\section{Premises and the result}

On silicon, a metal oxide can meet its upper oxygen limit before the silicon forms free silica: the oxide takes up the silica as silicate at a lower oxygen pressure. I want the size of this shift and the way it scales with each parameter.

I take a gate oxide MO$_2$ on silicon with the stoichiometry of ZrO$_2$, ZrSiO$_4$ and ZrSi$_2$. The energies below are assumed, so the numbers belong to this model and are not measured properties of zirconium compounds. The premises are:
\begin{itemize}
\item Solids are pure and have activity 1 unless I say otherwise, and the effect of pressure on them is left out.
\item Oxygen is an ideal gas with standard pressure $p^\circ=$ 100 kPa.
\item Silicon is in excess, and no SiO vapour is carried away.
\item MSiO$_4$ is the one silicate of the model.
\end{itemize}
All reaction energies are standard Gibbs energies per mole of reaction as written.

The two reactions are
\begin{equation}
\mathrm{Si+O_2=SiO_2},\quad \Delta G_1=-D_1<0,
\end{equation}
\begin{equation}
\mathrm{MO_2+SiO_2=MSiO_4},\quad \Delta G_{\rm sil}=-D<0 .
\end{equation}
Equilibrium of the first, with silica at activity $a$, requires $-D_1+RT\ln a-RT\ln(p/p^\circ)=0$. Hence
\begin{equation}
a=\frac{p}{p^*},\qquad p^*=p^\circ e^{-D_1/RT},
\end{equation}
where $p$ is the oxygen pressure and $p^*$ is its value at the Si/SiO$_2$ equilibrium. The silica activity on silicon is thus the oxygen pressure in units of $p^*$.

Equilibrium of the second reaction requires $-D-RT\ln a=0$. With $\lambda=D/RT$ this gives
\begin{equation}
a_{\rm sil}=e^{-\lambda},\qquad p_{\rm sil}=p^*e^{-\lambda}=p^*e^{\Delta G_{\rm sil}/RT}.
\end{equation}
The sum of the two reactions, $\mathrm{MO_2+Si+O_2=MSiO_4}$, has the reaction energy $RT\ln(p_{\rm sil}/p)$ at oxygen pressure $p$. It is negative above $p_{\rm sil}$. For $p_{\rm sil}<p<p^*$ the oxide is therefore driven to silicate while the silica activity is still below 1, and free SiO$_2$ cannot form.

\section{Dimensional analysis}

The limit can depend on $p^\circ$, $\Delta G_1$, $\Delta G_{\rm sil}$, $R$ and $T$. Together with $p_{\rm sil}$ these are six quantities built from three independent dimensions: pressure, molar energy and temperature. Three groups remain:
\begin{equation}
\frac{p_{\rm sil}}{p^\circ}=f(g_1,g),\qquad g_1=\frac{\Delta G_1}{RT},\quad g=\frac{\Delta G_{\rm sil}}{RT}.
\end{equation}

The choice of $p^\circ$ removes one more freedom. If I replace $p^\circ$ by $kp^\circ$, the physical pressures stay where they are. The first reaction consumes one O$_2$, so $g_1$ becomes $g_1-\ln k$. The second contains no gas, so $g$ is unchanged. Invariance of $p_{\rm sil}$ demands
\begin{equation}
k\,f(g_1-\ln k,\,g)=f(g_1,g).
\end{equation}
Setting $k=e^{g_1}$ gives $f(g_1,g)=e^{g_1}f(0,g)$, and therefore
\begin{equation}
\frac{p_{\rm sil}}{p^*}=\Phi(g).
\end{equation}
The relative shift depends on the silicate energy alone, measured in units of $RT$. An error in $\Delta G_1$ moves both limits by the same factor and cancels from their ratio. Equilibrium then supplies the function, $\Phi(g)=e^{g}=e^{-\lambda}$.

\section{Weak and strong silicates}

The part of the pressure range below $p^*$ that the silicate takes away is
\begin{equation}
\delta=\frac{p^*-p_{\rm sil}}{p^*}=1-e^{-\lambda}.
\end{equation}
For $\lambda\ll1$ I expand the exponential:
\begin{equation}
\delta=\lambda-\frac{\lambda^2}{2}+O(\lambda^3).
\end{equation}
For $\lambda\gg1$ the loss approaches 1, and its leading correction is $-e^{-\lambda}$. The two leading forms, $\lambda$ and 1, meet at $\lambda=1$, that is at $D=RT$. Half the range is lost at $\lambda=\ln2$, and the limit has dropped by a factor of ten at $\lambda=\ln10$.

For the numbers I write $D_1=h_1-Ts_1$ and $D=h-Ts$ with constant coefficients. I assume $h_1=$ 900 kJ/mol, $s_1=$ 170 J/(mol K), $h=$ 24 kJ/mol and $s=$ 12 J/(mol K). At 1200 K this gives:
\begin{itemize}
\item $RT=$ 9.98 kJ/mol, $D_1=$ 696 kJ/mol and $D=$ 9.60 kJ/mol;
\item $\lambda=$ 0.962 and silica activity $a_{\rm sil}=$ 0.382;
\item $p^*=$ 5.06 × 10⁻²⁶ Pa and $p_{\rm sil}=$ 1.93 × 10⁻²⁶ Pa.
\end{itemize}
The model lies between the half and the factor-of-ten crossovers. The loss is $\delta=$ 0.618, while the two-term expansion gives 0.499. I therefore keep the full exponential here.

The full loss $\delta=1-e^{-\lambda}$ is compared with its two leading forms, $\lambda$ and 1, on logarithmic axes. It follows the first for weak silicates and levels off towards the second for strong ones, staying below both. The vertical line marks the model at 1200 K, where $\lambda=$ 0.962 lies close to the crossing of the two forms and neither describes the loss well.

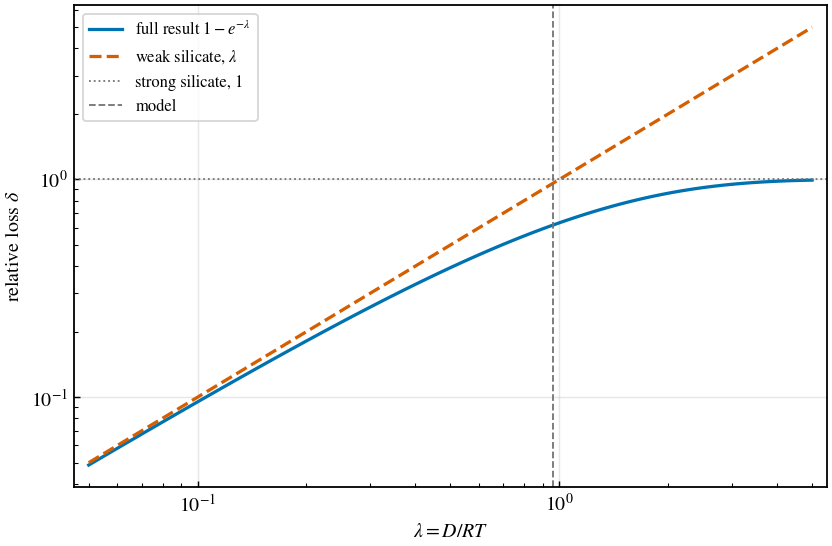

An uncertainty $u$ in $\Delta G_{\rm sil}$ multiplies or divides the limit by $e^{u/RT}$. For $u\ll RT$ this factor is $1+u/RT+u^2/(2R^2T^2)$ to second order, and for $u\gg RT$ it grows exponentially. It reaches two at $u=RT\ln2$, which is 6.92 kJ/mol here. With an assumed $u=$ 5 kJ/mol the factor is 1.65. Since this $u$ is smaller than $D$, the sign of the shift survives it.

\section{Temperature}

With $h>0$ and $s>0$ the silicate energy vanishes at $T_x=h/s$, so that
\begin{equation}
\lambda=\frac{h}{RT}-\frac{s}{R}=\frac{h}{RT}\left(1-\frac{T}{T_x}\right).
\end{equation}
For $T\ll T_x$, within the range where $h$ and $s$ may be held constant, the leading term is $h/RT$ and its relative correction is $-T/T_x$. In the pressure ratio this correction is a constant prefactor:
\begin{equation}
\frac{p_{\rm sil}}{p^*}=e^{s/R}\,e^{-h/RT}.
\end{equation}
Its value in the model is 4.23. Dropping it at 1200 K would replace $\lambda=$ 0.962 by 2.41.

Near $T_x$ I set $\tau=(T_x-T)/T_x$ and find
\begin{equation}
\lambda=\frac{s}{R}\,\frac{\tau}{1-\tau}=\frac{s}{R}\left(\tau+\tau^2+\dots\right).
\end{equation}
The shift thus closes linearly in $T_x-T$. Above $T_x$ the silicate is unstable against its oxides, and free silica sets the upper limit at $p^*$. The linear energy puts $T_x$ at 2000 K. I use this value as a scale of the formula and draw no conclusion from it about the state of silicon at that temperature.

The crossovers in $\lambda$ become crossovers in temperature. Setting $\lambda=\ln n$ gives
\begin{equation}
T_n=\frac{h}{s+R\ln n}.
\end{equation}
The limit is halved at $T_2=$ 1351 K and lowered tenfold at $T_{10}=$ 770.6 K.

The limit itself varies faster than the ratio. Differentiation at constant $h_1,s_1,h,s$ gives
\begin{equation}
\frac{d\ln p_{\rm sil}}{dT}=\frac{h_1+h}{RT^2},\qquad
\frac{d\ln(p_{\rm sil}/p^*)}{dT}=\frac{h}{RT^2}.
\end{equation}
Both derivatives are positive, and their ratio is $(h_1+h)/h=$ 38.5. The model values are:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\lambda$ & $p_{\rm sil}/p^*$ & $p_{\rm sil}$ (Pa)\\ \hline
800 & 2.16 & 0.115 & 1.50 × 10⁻⁴⁶\\
1000 & 1.44 & 0.236 & 1.75 × 10⁻³⁴\\
1200 & 0.962 & 0.382 & 1.93 × 10⁻²⁶\\
1400 & 0.619 & 0.539 & 1.08 × 10⁻²⁰
\end{tabular}
\end{center}

I can also express the shift as a temperature offset. Let $T'$ be the temperature at which the Si/SiO$_2$ pressure equals $p_{\rm sil}(T)$. Then $h_1/T'=(h_1+D)/T$, or
\begin{equation}
T'=\frac{T}{1+D/h_1},\qquad
T-T'=T\left[\frac{D}{h_1}-\left(\frac{D}{h_1}\right)^2+\dots\right].
\end{equation}
The expansion holds for $D\ll h_1$. For $D\gg h_1$ the leading form is $T'=Th_1/D$, with relative correction $-h_1/D$, and the crossover lies at $D=h_1$. In the model $T-T'=$ 12.7 K. At a fixed oxygen pressure, the silicate costs as much margin as cooling the Si/SiO$_2$ equilibrium by this amount.

\section{The limit as a gas ratio}

At 1200 K the ideal-gas density belonging to $p_{\rm sil}$ is 1.17 × 10⁻⁶ molecules per cubic metre. This is less than one molecule per cubic metre, so I read $p_{\rm sil}$ as a measure of the oxygen potential and fix that potential with a mixture of hydrogen and water vapour. For
\begin{equation}
\mathrm{H_2+\tfrac12O_2=H_2O},\qquad \Delta G_w=-D_w,
\end{equation}
equilibrium of ideal gases gives
\begin{equation}
r=\frac{p_{\rm H_2O}}{p_{\rm H_2}}=e^{D_w/RT}\sqrt{\frac{p}{p^\circ}},\qquad
\frac{r_{\rm sil}}{r^*}=e^{-\lambda/2}.
\end{equation}
The square root halves the shift on a logarithmic scale. The relative loss in $r$ is $\lambda/2-\lambda^2/8+\dots$ for small $\lambda$ and $1-e^{-\lambda/2}$ in general. It reaches one half at $\lambda=2\ln2$, twice the value found for the oxygen pressure.

With an assumed $D_w=$ 180 kJ/mol at 1200 K, the ratio falls from $r^*=$ 4.87 × 10⁻⁸ to $r_{\rm sil}=$ 3.01 × 10⁻⁸. In hydrogen at $p^\circ$ the silicate limit corresponds to a water pressure of 0.00301 Pa. The model lies below the half-loss crossover in $r$, although it lies above the one in $p$.

\section{Diluted silicon and diluted oxide}

Let silicon have activity $a_{\rm Si}$ and the oxide activity $a_{\rm ox}$, while the silicate stays pure. I assume that the diluents neither react with oxygen nor form silicates in the range considered. The first equilibrium now gives $a=a_{\rm Si}\,p/p^*$, and the second gives $a=e^{-\lambda}/a_{\rm ox}$. Free silica forms at $a=1$. The onset of the first new phase is therefore at
\begin{equation}
p_{\rm up}=\frac{p^*}{a_{\rm Si}}\min\left(1,\frac{e^{-\lambda}}{a_{\rm ox}}\right).
\end{equation}

For ideal mixing with a small diluent fraction $x$ in the silicon, $1/a_{\rm Si}=1+x+x^2+\dots$, so the limit rises by the relative amount $x$ to first order. For strong dilution it rises as $1/a_{\rm Si}$. The silicate limit on diluted silicon regains the value $p^*$ of pure silicon at
\begin{equation}
x_c=1-e^{-\lambda},
\end{equation}
which is 0.618 in the model.

Diluting the oxide has the same effect at first: a small ideal diluent fraction $y$ raises the limit by the factor $1+y+y^2+\dots$. The rise ends at $a_{\rm ox}=e^{-\lambda}$, here 0.382. Below this activity free silica appears first, and further dilution of the oxide leaves the onset unchanged.

\section{Film thickness}

A thin film adds a length to the problem. I compare an unconverted film with one fully converted to a silicate layer of thickness $t$ and molar volume $V$. Let $\gamma$ be the sum of the interface energies after conversion minus the sum before, taken as positive and independent of $t$. Per unit area the conversion energy is
\begin{equation}
\frac{t}{V}\,RT\ln\frac{p_{\rm sil}}{p}+\gamma .
\end{equation}
It vanishes at
\begin{equation}
p_{\rm sil}(t)=p_{\rm sil}\,e^{\ell/t},\qquad \ell=\frac{\gamma V}{RT}.
\end{equation}
For $t\gg\ell$ the limit is raised by the factor $1+\ell/t+\ell^2/(2t^2)+\dots$, and for $t\ll\ell$ the rise is exponential. The crossover between these regimes is at $t=\ell$.

A second crossover compares the interface term with the silicate energy. The thin-film limit equals the bulk value $p^*$ when $\ell/t=\lambda$, that is at
\begin{equation}
t_c=\frac{\ell}{\lambda}=\frac{\gamma V}{D}.
\end{equation}
With $\gamma$ and $V$ held constant, the temperature enters $t_c$ through $D$ alone, and $t_c$ diverges as $T$ approaches $T_x$ from below.

I assume $\gamma=$ 0.5 J/m$^2$ and $V=$ 40 cm$^3$/mol. Then $\ell=$ 2.00 nm and $t_c=$ 2.08 nm. For a silicate layer of 5 nm the limit is raised by the factor 1.49 and remains below $p^*$.

\section{The remaining window}

The oxide also has a lower oxygen limit. I take the disilicide as the reduction product:
\begin{equation}
\mathrm{MO_2+2Si=MSi_2+O_2},\qquad \Delta G_r=D_r>0 .
\end{equation}
Equilibrium gives $p_{\rm low}=p^\circ e^{-D_r/RT}$, and below this pressure the oxide is driven to silicide. The logarithmic width of the window is
\begin{equation}
w=\ln\frac{p_{\rm sil}}{p_{\rm low}}=\frac{D_r-D_1-D}{RT}.
\end{equation}
The numerator is the standard energy of the sum of the reduction and silicate reactions,
\begin{equation}
\mathrm{2MO_2+3Si=MSi_2+MSiO_4},
\end{equation}
from which oxygen gas has cancelled. The oxide thus has a window on silicon if this energy is positive. If it is negative, no oxygen pressure protects the oxide.

The silicate closes the window at $D_c=D_r-D_1$. Relative to the lower limit, the width in pressure is
\begin{equation}
\frac{p_{\rm sil}-p_{\rm low}}{p_{\rm low}}=e^w-1 .
\end{equation}
Near closure this is $w+w^2/2+\dots$. For $w\gg1$ it is $e^w$, with correction $-1$. The width equals $p_{\rm low}$ itself at $w=\ln2$.

With an assumed $D_r=$ 730 kJ/mol at 1200 K, closure requires $D_c=$ 34 kJ/mol. The model has $D=$ 9.60 kJ/mol, so the window stays open with $w=$ 2.45. Without the silicate the logarithmic width would be $D_c/RT=$ 3.41. The silicate removes the fraction $D/D_c=$ 0.282 of it, and the oxide is stable on silicon from 1.68 × 10⁻²⁷ Pa to 1.93 × 10⁻²⁶ Pa.